# Reading an electrode's temperature from its emission peak

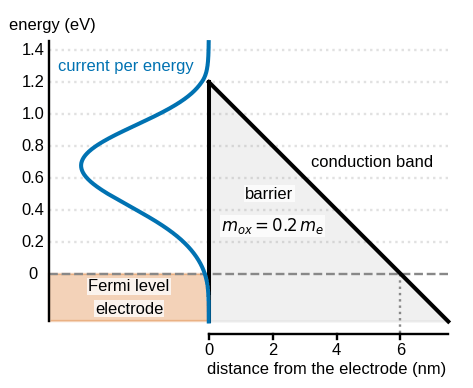

The blue curve, which grows to the left, shows the calculated current that a hot electrode sends through an oxide barrier. No temperature is marked, yet the curve contains it.

Let $u$ be the depth of an energy below the barrier's tip. For a sharp triangular barrier without image force, the semiclassical tunnelling probability is

$$D=\exp\left(-\frac{4\sqrt{2m_{ox}}}{3\hbar eF}\,u^{3/2}\right),$$

where $eF$ is the slope of the conduction band edge, here 0.20 eV/nm.

With rising energy, $\ln D$ grows at the rate $2\sqrt{2m_{ox}u}/(\hbar eF)$. Well above the Fermi level, the logarithm of the electron supply falls at the rate $1/kT$. At the peak the two rates cancel:

$$kT=\frac{\hbar eF}{2\sqrt{2m_{ox}u}}=\frac{0.0436\ \text{eV}}{\sqrt{u/\text{eV}}}.$$

Find the blue curve's leftmost point and measure its depth below the tip. Inserted here, that depth gives an electrode at about 700 K. The peak lies many $kT$ above the dashed line, as the supply rule requires.

The square root is kind to the eye: misreading $u$ by 4% shifts the temperature by only 2%. The curve's horizontal scale never enters, so the current need not be known in absolute units.